How does the conductivity of Y-doped BaZrO₃ respond when one condition is changed?

QUESTION

I am modelling Y-doped BaZrO₃, written BaZr(1−x)Y(x)O(3−x/2) with x = 0.02, in dry gas at 1100 K. The acceptors fix the oxygen-vacancy concentration, and my starting point is

σ = σ_ion + σ_min cosh[¼ ln(P/P₀)], with σ_min = 2e n_i √(μₙμₚ).

P is the oxygen partial pressure. P₀ is the pressure at which electrons and holes conduct equally well, and I assume P₀ = 10⁻⁹ Pa. I look at three gases:

Gas O (oxidising): P = 1000 Pa
Gas M (minimum): P = P₀
Gas R (reducing): P = 10⁻¹³ Pa

From this same starting state I make one change at a time:

1. The oxygen pressure is raised by a factor of 100.
2. The yttrium content is doubled.
3. The hole mobility is halved.
4. The temperature is lowered to 1000 K at fixed P.

Which way do the electronic part and the total conductivity go, and how far? I would like an argument for the sign before the numbers.

ANSWER

Each of your changes multiplies the electron conductivity by some factor a and the hole conductivity by some factor b. The electronic conductivity as a whole then changes by a weighted mean of a and b, and the position of the gas relative to P₀ sets the weights. So the same change can raise the conductivity in one gas and lower it in another. The ionic part responds separately.

Where the cosh comes from

Let n and p be the electron and hole densities, [V] the density of doubly charged oxygen vacancies and [A] the density of yttrium acceptors. The premises are these: the defects are dilute and obey ideal mass action, every acceptor is ionised, defects do not associate, and the dry oxide contains no protons. The oxide is in equilibrium with the gas.

Oxygen leaves the lattice by

O(lattice) ⇌ ½ O₂ + vacancy + 2 electrons, so K = [V] n² P^½.

The nearly constant density of occupied oxygen sites is absorbed in K. Charge balance reads 2[V] + p = [A] + n. When n and p are small compared with [A], it gives [V] = [A]/2, whatever the gas. Together with np = n_i² this leads to

n = (K/[V])^½ P^(−¼)
p = n_i² ([V]/K)^½ P^(+¼).

The conductivities are σₙ = eμₙn and σₚ = eμₚp. Their product, e²μₙμₚn_i², does not depend on P. At P₀ the two are equal, so each is e n_i √(μₙμₚ), which is σ_min/2. Away from P₀,

σₙ = (σ_min/2)(P/P₀)^(−¼)
σₚ = (σ_min/2)(P/P₀)^(+¼).

Their sum is σ_el = σ_min cosh[¼ ln(P/P₀)], your formula without the ionic term. Note that σ_min is the minimum of the electronic part; the minimum of the total is σ_ion + σ_min.

Setting σₙ = σₚ also tells you what P₀ is made of:

P₀ = {2Kμₙ / ([A] n_i² μₚ)}².

That is what you need for changes 2 to 4, because they move P₀ as well.

One rule for all four changes

Let w be the share of holes in the electronic conductivity before the change:

w = σₚ/σ_el = 1/[1 + (P₀/P)^½].

After the change, the electronic conductivity is multiplied by

F = (1 − w)a + wb.

F lies between a and b. On the hole side, P > P₀, it lies nearer to b; on the electron side, nearer to a. At P₀ it is the plain average.

If the change alters the material and not the gas, the curve is again a cosh, with

new σ_min = √(ab) × old σ_min
new P₀ = (a/b)² × old P₀.

If the ionic conductivity is multiplied by c, the total changes by

Δσ = (c − 1)σ_ion + (a − 1)σₙ + (b − 1)σₚ.

The starting state in numbers

The acceptor density follows from x and the lattice constant, 4.191 Å (compiled value, Evaestov 2010, room temperature presumed). The model keeps this lattice constant at both temperatures and both yttrium contents. With one zirconium site per cubic cell, [A] = x/a₀³ = 2.72 × 10²⁰ cm⁻³, where a₀ is the lattice constant.

The transport parameters are assumed: n_i = 10¹² cm⁻³, μₙ = 1 cm²/(V s), μₚ = 0.1 cm²/(V s) and a vacancy mobility μ_V = 10⁻⁵ cm²/(V s), all at 1100 K. The conductivities below therefore belong to this model and are not measured properties of BaZrO₃.

A vacancy carries charge 2e, so σ_ion = 2eμ_V[V] = 4.35 × 10⁻⁴ S/cm. The electronic minimum is σ_min = 1.01 × 10⁻⁷ S/cm.

Gas O: σ_el = 5.07 × 10⁻⁵ S/cm, electron share 1 − w = 1.00 × 10⁻⁶
Gas M: σ_el = σ_min, electron share ½
Gas R: σ_el = 5.12 × 10⁻⁷ S/cm, hole share w = 0.00990

The premise [V] = [A]/2 can be tested where holes are most numerous, in gas O after change 1. There p/[A] = 3.68 × 10⁻⁵. Solving the full charge balance at that pressure shifts σ_el by a fraction of 1.8 × 10⁻⁵ relative to the cosh formula.

Change 1: more oxygen

Reasoning. Extra oxygen tends to enter the lattice, and it takes up electrons when it does. The acceptors hold the vacancy density in place, so the response appears in the carriers: n falls and p rises. Gas O conducts electronically by holes, so σ_el should rise. Gas R conducts electronically by electrons, so σ_el should fall, provided the step does not carry it far up the other branch. At P₀ the curve has its minimum, so a step in either direction raises σ_el. The ionic part stays put.

Calculation. For a pressure factor g, a = g^(−¼) and b = g^(+¼). Here g = 100, which gives a = 0.316 and b = 3.16.

Gas O: σ_el × 3.16; total changes by 22.5 %
Gas M: σ_el × 1.74; total changes by 0.0172 %
Gas R: σ_el × 0.344; total changes by −0.0770 %

The sign changes at a definite starting pressure. The cosh is even in ln P around P₀, so σ_el returns to its old value when the start and the end lie symmetrically about P₀ on a logarithmic scale. That happens for a start at P₀/√g, here 1.00 × 10⁻¹⁰ Pa. Start above it and σ_el rises; start below it and σ_el falls. Gas R starts below it.

For a small step the fractional response is

d ln σ_el / d ln P = ¼ tanh[¼ ln(P/P₀)].

It lies between −¼ and +¼ and vanishes at P₀. The total has a smaller fractional response, because the same absolute change is divided by σ_ion + σ_el.

Change 2: twice the yttrium

Reasoning. Twice the acceptors means twice the vacancies. More vacancies push the oxygen-loss reaction back, which consumes electrons. So n falls, and p = n_i²/n rises. The added acceptors thus favour holes, and σ_el should rise in gas O and fall in gas R. The depth of the minimum should not change, because σ_min contains n_i and the two mobilities but no acceptor density. The minimum must instead move: with holes favoured, it takes a lower oxygen pressure to restore the balance. Meanwhile the vacancies themselves carry current, so σ_ion doubles at fixed vacancy mobility.

Calculation. Since n ∝ [V]^(−½) and p ∝ [V]^(+½), a = 1/√2, b = √2 and c = 2. The rule gives an unchanged σ_min and a new P₀ at one quarter of the old one, 2.50 × 10⁻¹⁰ Pa.

Gas O: σ_el × 1.41; total changes by 93.9 %
Gas M: σ_el × 1.06; total changes by 100 %
Gas R: σ_el × 0.714; total changes by 99.8 %

The sign of the electronic response turns at P = P₀/2. This is the logarithmic midpoint between the old minimum at P₀ and the new one at P₀/4, where the two equally deep curves cross.

Could the total fall when yttrium is added? Put a, b and c into Δσ and ask when it is negative. The condition is

σₙ > (2 + √2)σ_ion + √2 σₚ.

In gas R the left side is 5.07 × 10⁻⁷ S/cm and the right side is 0.00149 S/cm. The total therefore rises there, although its electronic part falls.

There is a useful equivalence here. Because √2 = 4^¼, doubling the yttrium has the same effect on σ_el as a fourfold oxygen pressure. A reading of σ_el at one pressure cannot tell the two apart. The ionic part can, since it doubles in one case and stays fixed in the other.

Change 3: half the hole mobility

Reasoning. Mobility appears in none of the equilibrium conditions, so n, p and [V] stay as they were. Each hole carries half the current. Nothing compensates for this, so σ_el falls in all three gases: by nearly half where holes dominate, and by little where electrons do. With weaker holes, more of them are needed to match the electrons, so P₀ moves up.

Calculation. Now a = 1, b = ½ and c = 1.

Gas O: σ_el × 0.500; total changes by −5.21 %
Gas M: σ_el × ¾; total changes by −0.00582 %
Gas R: σ_el × 0.995; total changes by −5.81 × 10⁻⁴ %

The new σ_min is the old one divided by √2, a factor of 0.707, and it sits at 4P₀. This is easy to misread. If you keep the gas at the old P₀, you find the factor ¾, because you are no longer at the minimum. To see the factor 1/√2 you have to follow the minimum to its new pressure.

Compare this with the first two changes. They have ab = 1, so a small change of that kind has no first-order effect on σ_el at P₀. A small change in hole mobility does have one: at P₀, half of its fractional change passes into σ_el.

Change 4: a lower temperature

Reasoning. Removing oxygen costs energy, so cooling drives oxygen back into the lattice and n falls. The hole density is n_i²/n, where numerator and denominator both fall. Which one wins depends on the energies. Let K ∝ exp(−H/kT) and n_i² ∝ exp(−E_g/kT), with constant prefactors and constant electron and hole mobilities. I assume H = 5.2 eV and E_g = 3.6 eV. Then

σₙ ∝ exp[−(H/2)/kT]
σₚ ∝ exp[−(E_g − H/2)/kT].

Both energies are positive, so both conductivities fall on cooling. The electron energy, 2.60 eV, exceeds the hole energy, 1 eV, so electrons lose more. The minimum should therefore become deeper and move to lower pressure.

For the vacancies I take μ_V ∝ T⁻¹ exp(−E_m/kT) with an assumed E_m = 0.8 eV.

Calculation. Let D = 1/(kT₂) − 1/(kT₁), where T₁ = 1100 K and T₂ = 1000 K. Then

a = exp(−HD/2) = 0.0644
b = exp[−(E_g − H/2)D] = 0.348
c = (T₁/T₂) exp(−E_mD) = 0.473.

Gas O: σ_el × 0.348; total changes by −54.0 %
Gas M: σ_el × 0.206; total changes by −52.7 %
Gas R: σ_el × 0.0672; total changes by −52.7 %

The minimum itself is multiplied by √(ab) = exp(−E_gD/2) = 0.150. Its pressure is multiplied by (a/b)² = exp[−2(H − E_g)D] = 0.0342, which puts the new P₀ at 3.42 × 10⁻¹¹ Pa.

A gas between the new and the old P₀ changes sides. Take P = 2 × 10⁻¹⁰ Pa. At 1100 K the hole share of σ_el is 0.309; at 1000 K it is 0.707. So a small increase in oxygen pressure lowers σ_el before cooling and raises it afterwards, although you have not touched the gas in between.

The four changes side by side

Change | a | b | σ_min multiplied by | P₀ multiplied by
Oxygen pressure × 100 | 0.316 | 3.16 | 1 | 1
Yttrium × 2 | 1/√2 | √2 | 1 | ¼
Hole mobility × ½ | 1 | ½ | 1/√2 | 4
Cooling to 1000 K | 0.0644 | 0.348 | 0.150 | 0.0342

In the first row the curve stays where it is and the gas moves along it. In the second the curve slides sideways. In the last two it slides and sinks. To predict another change, find what it does to n, p and the mobilities, form a and b, and weight them with the hole share w of your gas. Then add the ionic change separately.

The minimum slides to lower pressure at unchanged depth when the yttrium is doubled, moves to higher pressure and sinks when the hole mobility is halved, and moves to lower pressure and sinks furthest on cooling. The curves show σ_el against P, divided by the σ_min of the starting state. Apart from the one change named on each curve, the conditions stay at x = 0.02, 1100 K and the assumed transport parameters.

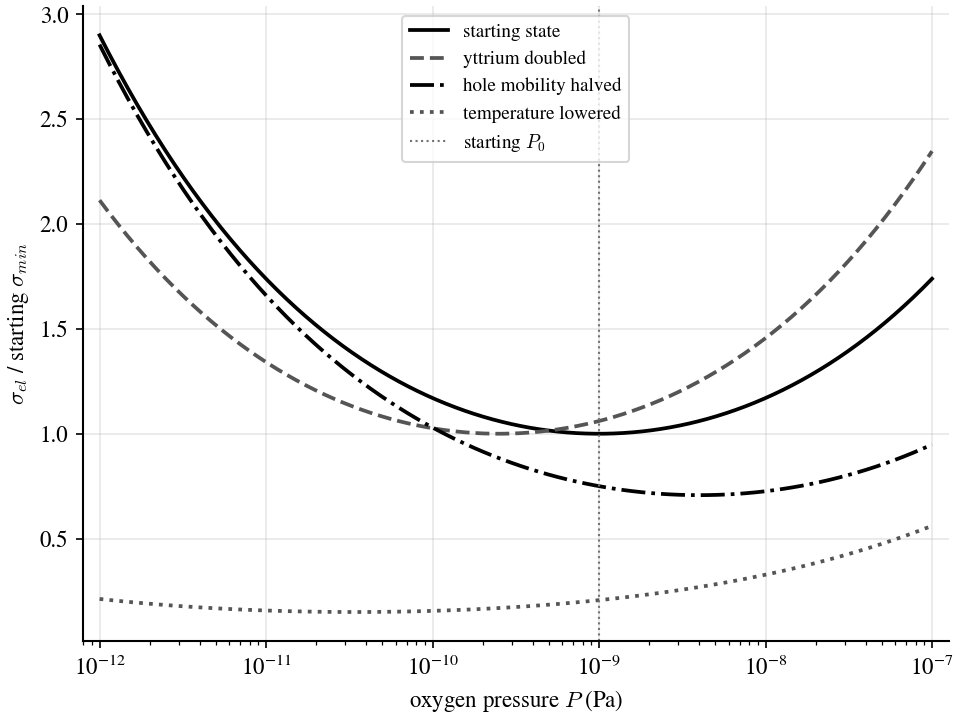

